## Question: may zero-denominator terms be dropped from the dc-Kerr γ?

One electron is shared by two identical quantum dots. As a model I keep one state per dot, with an assumed centre distance $d_0$ of 10 nm and an assumed tunnel splitting $\Delta$ of 10 meV. With the origin midway, the ground and excited states have no permanent dipole, and the transition dipole has magnitude $\mu=ed_0/2$.

I want $\gamma(-\omega;\omega,0,0)$ at a photon energy $w=\hbar\omega$ of 4 meV. The ground state turns up in the middle of the sum over states, and some denominators vanish. May I drop those terms?

## Answer

No. Each of them diverges, but their sum is finite and belongs to the answer.

**Conventions.** The Hamiltonian is $H_0-\mu F$, without damping, and the static value is $\gamma=-d^4E/dF^4$ at $F=0$. Excitation energies are $E_k$, with $E_0=0$ and a nondegenerate ground state. Subtracting the number $\mu_{00}$ from the dipole operator changes only the phase of the state, so I use $\bar\mu_{kl}=\mu_{kl}-\mu_{00}\delta_{kl}$. For generic frequencies, perturbation theory gives

$$\gamma=\sum_P\sum_{klm}\frac{\bar\mu_{0k}\bar\mu_{kl}\bar\mu_{lm}\bar\mu_{m0}}{(E_k+a)(E_l-c-d)(E_m-d)}.$$

Here $P$ runs over the 24 orderings $(a,b,c,d)$ of the photon energies $-\hbar\omega_\sigma,\hbar\omega_1,\hbar\omega_2,\hbar\omega_3$, whose sum is zero. Since $\bar\mu_{00}=0$, the ground state can appear only as $l=0$.

### Wrong attempt: discarding the zero denominators

*This calculation is wrong.*

For the double dot, parity leaves only $l=0$, and the photon energies are $-w,w,0,0$. Eight orderings have $c+d=0$. "They are divergent artefacts, so discard them." The other sixteen give

$$\gamma_{\rm wrong}=\frac{2\mu^4}{w}\left[\left(\frac1{\Delta+w}+\frac1\Delta\right)^2-\left(\frac1{\Delta-w}+\frac1\Delta\right)^2\right]=-\frac{8\mu^4(2\Delta^2-w^2)}{\Delta(\Delta^2-w^2)^2}.$$

### The symptom

As $w\to0$ this tends to $-16\mu^4/\Delta^3$. In a static field, however, the two-level ground-state energy is

$$E=-\tfrac12\sqrt{\Delta^2+4\mu^2F^2}=-\frac\Delta2-\frac{\mu^2F^2}{\Delta}+\frac{\mu^4F^4}{\Delta^3}-\dots,$$

so the static value is $\gamma=-24\mu^4/\Delta^3$. A third is missing.

### The faulty line

The fault is "discard them". Give one static field a small photon energy $s$, so that the output photon energy is $w+s$. The eight discarded orderings then sum to

$$\frac{\mu^4}{s}\left[\left(\frac1\Delta+\frac1{\Delta+s}\right)\left(\frac1{\Delta-w}+\frac1{\Delta+w+s}\right)-\left(\frac1\Delta+\frac1{\Delta-s}\right)\left(\frac1{\Delta+w}+\frac1{\Delta-w-s}\right)\right].$$

The bracket vanishes at $s=0$, which cancels the $1/s$ divergence. The limit is $-8\mu^4\Delta/(\Delta^2-w^2)^2$, not zero.

### Mended derivation

For any set of levels, the $l=0$ part at generic frequencies is

$$-\sum_P{\sum_{mn}}'\frac{|\mu_{0m}|^2|\mu_{0n}|^2}{(c+d)(E_m+a)(E_n-d)},$$

where the prime excludes the ground state. Use

$$\frac1{(c+d)(E_n-d)}=\frac1{(E_n+c)(E_n-d)}+\frac1{(c+d)(E_n+c)}.$$

The last term contributes $1/[(c+d)(E_m+a)(E_n+c)]$. Exchange $a\leftrightarrow c$, $b\leftrightarrow d$ and $m\leftrightarrow n$: the factor $c+d$ becomes $a+b=-(c+d)$ and the rest is unchanged. This term therefore sums to zero over all permutations, leaving

$$\gamma=\sum_P\left[{\sum_{klm}}'\frac{\mu_{0k}\bar\mu_{kl}\bar\mu_{lm}\mu_{m0}}{(E_k+a)(E_l-c-d)(E_m-d)}-{\sum_{mn}}'\frac{|\mu_{0m}|^2|\mu_{0n}|^2}{(E_m+a)(E_n+c)(E_n-d)}\right].$$

Nothing diverges at $c+d=0$ as long as the remaining denominators are nonzero. Off resonance the response is continuous in its frequencies, so the formula also holds there. With all frequencies zero,

$$\gamma=24\left[{\sum_{klm}}'\frac{\mu_{0k}\bar\mu_{kl}\bar\mu_{lm}\mu_{m0}}{E_kE_lE_m}-{\sum_{mn}}'\frac{|\mu_{0m}|^2|\mu_{0n}|^2}{E_m^2E_n}\right].$$

For the double dot the first sum vanishes, and the second gives

$$\gamma(-\omega;\omega,0,0)=-\frac{8\mu^4(3\Delta^2-w^2)}{\Delta(\Delta^2-w^2)^2}.$$

**Independent check.** A static field $F_0$ changes the gap to $\Omega=\sqrt{\Delta^2+4\mu^2F_0^2}$ and the transition dipole to $\mu\Delta/\Omega$. The polarizability is then $\alpha=2\mu^2\Delta^2/[\Omega(\Omega^2-w^2)]$, and $\partial^2\alpha/\partial F_0^2$ at $F_0=0$ reproduces this $\gamma$.

### Size of the error

| Double-dot model | $\gamma$ in $e^4\,\mathrm{nm}^4\,\mathrm{meV}^{-3}$ |
|---|---|
| Correct dc-Kerr value | −20.1 |
| Wrong attempt | −13.0 |
| Correct static value | −15.0 |

The missing fraction is $\Delta^2/(3\Delta^2-w^2)$, here 35.2 %. The wrong attempt gets the negative sign right, so the sign alone does not reveal the slip.

The plot below shows the correct and the wrong $\gamma(-\omega;\omega,0,0)$ against the photon energy $w$, with $d_0$ fixed at 10 nm and $\Delta$ at 10 meV. As $w\to0$ the correct curve meets the static value, while the wrong one is a third too small in magnitude. The gap between the two curves widens as $w$ grows.

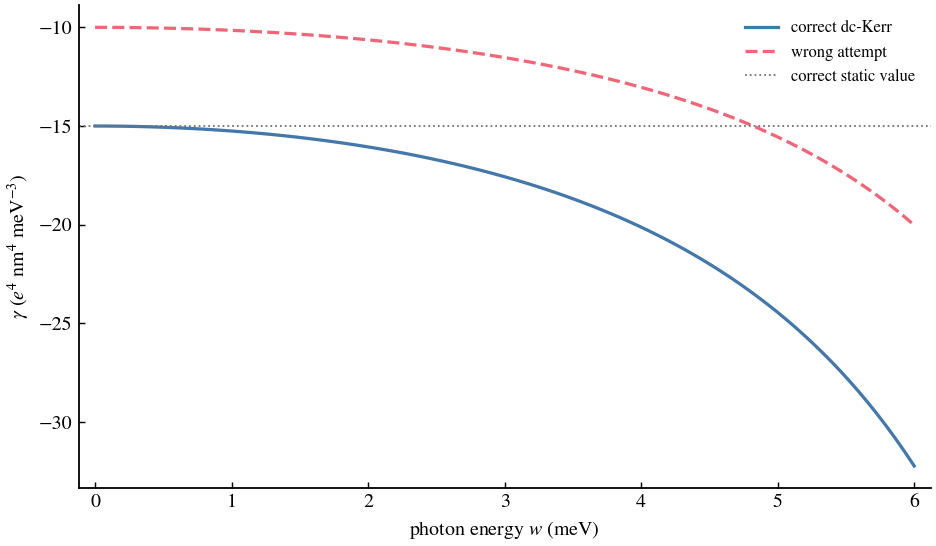

